# Choosing layer thicknesses for a ferroelectric tunnel junction

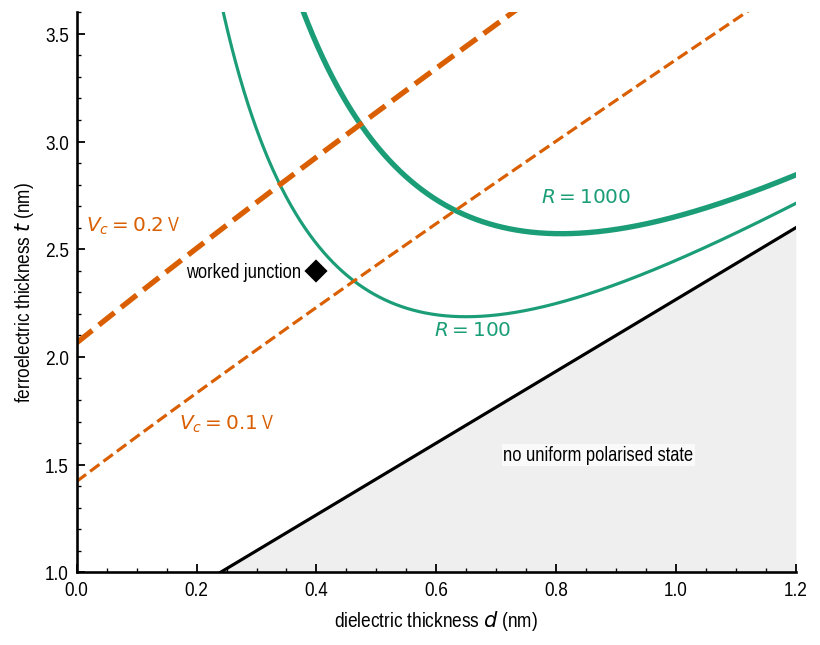

**Purpose.** Find the thinnest ferroelectric that gives both a required zero-bias resistance ratio $R$ between its two polarisation states and a required switching voltage $V_c$. The model is a single-domain film with a dielectric on one side.

**Derivation.** Let $s=0.012\ \text{nm}+d/30$ be the screening length of the electrodes plus dielectric, each thickness divided by its permittivity. With a double-well ferroelectric (background permittivity 10, switching susceptibility 30), the voltage across the junction is a cubic in the polarisation. Its turning point gives the uniform switching voltage

$$V_c=A\,\frac{(t-50s)^{3/2}}{(t+10s)^{1/2}},$$

with $A$ independent of both thicknesses. Setting $d\ln V_c=0$ and using $ds=dd/30$,

$$\left.\frac{dt}{dd}\right|_{V_c}=\frac{8t+50s}{3(t+40s)} .$$

This rises from $5/3$ at the black boundary, $t=50s$, to $8/3$ for $t\gg s$. Every line of constant $V_c$ therefore climbs, more steeply than the boundary.

**Test.** On the thin dashed line at $d=0.5$ nm, $t\approx2.4$ nm and $s=0.0287$ nm, so the predicted slope is 1.94. Lay a ruler along that line from $d=0$ to 1.0 nm: the rise should be just under 2 nm.

**Choice.** Permitted designs lie on or above both the teal and the dashed curve. Where they cross on the falling side of the teal curve, a thinner dielectric demands more ferroelectric to keep $R$, and a thicker one demands more to keep $V_c$. The crossing is the optimum.

For $R\ge1000$ and $V_c\ge0.1$ V, read both thicknesses where the thick teal curve meets the thin dashed line. Doubling the required $V_c$ moves the optimum up and to the left: about 0.4 nm more ferroelectric, but about 0.15 nm *less* dielectric.

Leave some margin above the teal curve. It comes from a first-order tunnelling law, which gives $R=72$ at the diamond, where a full scattering calculation gives 58.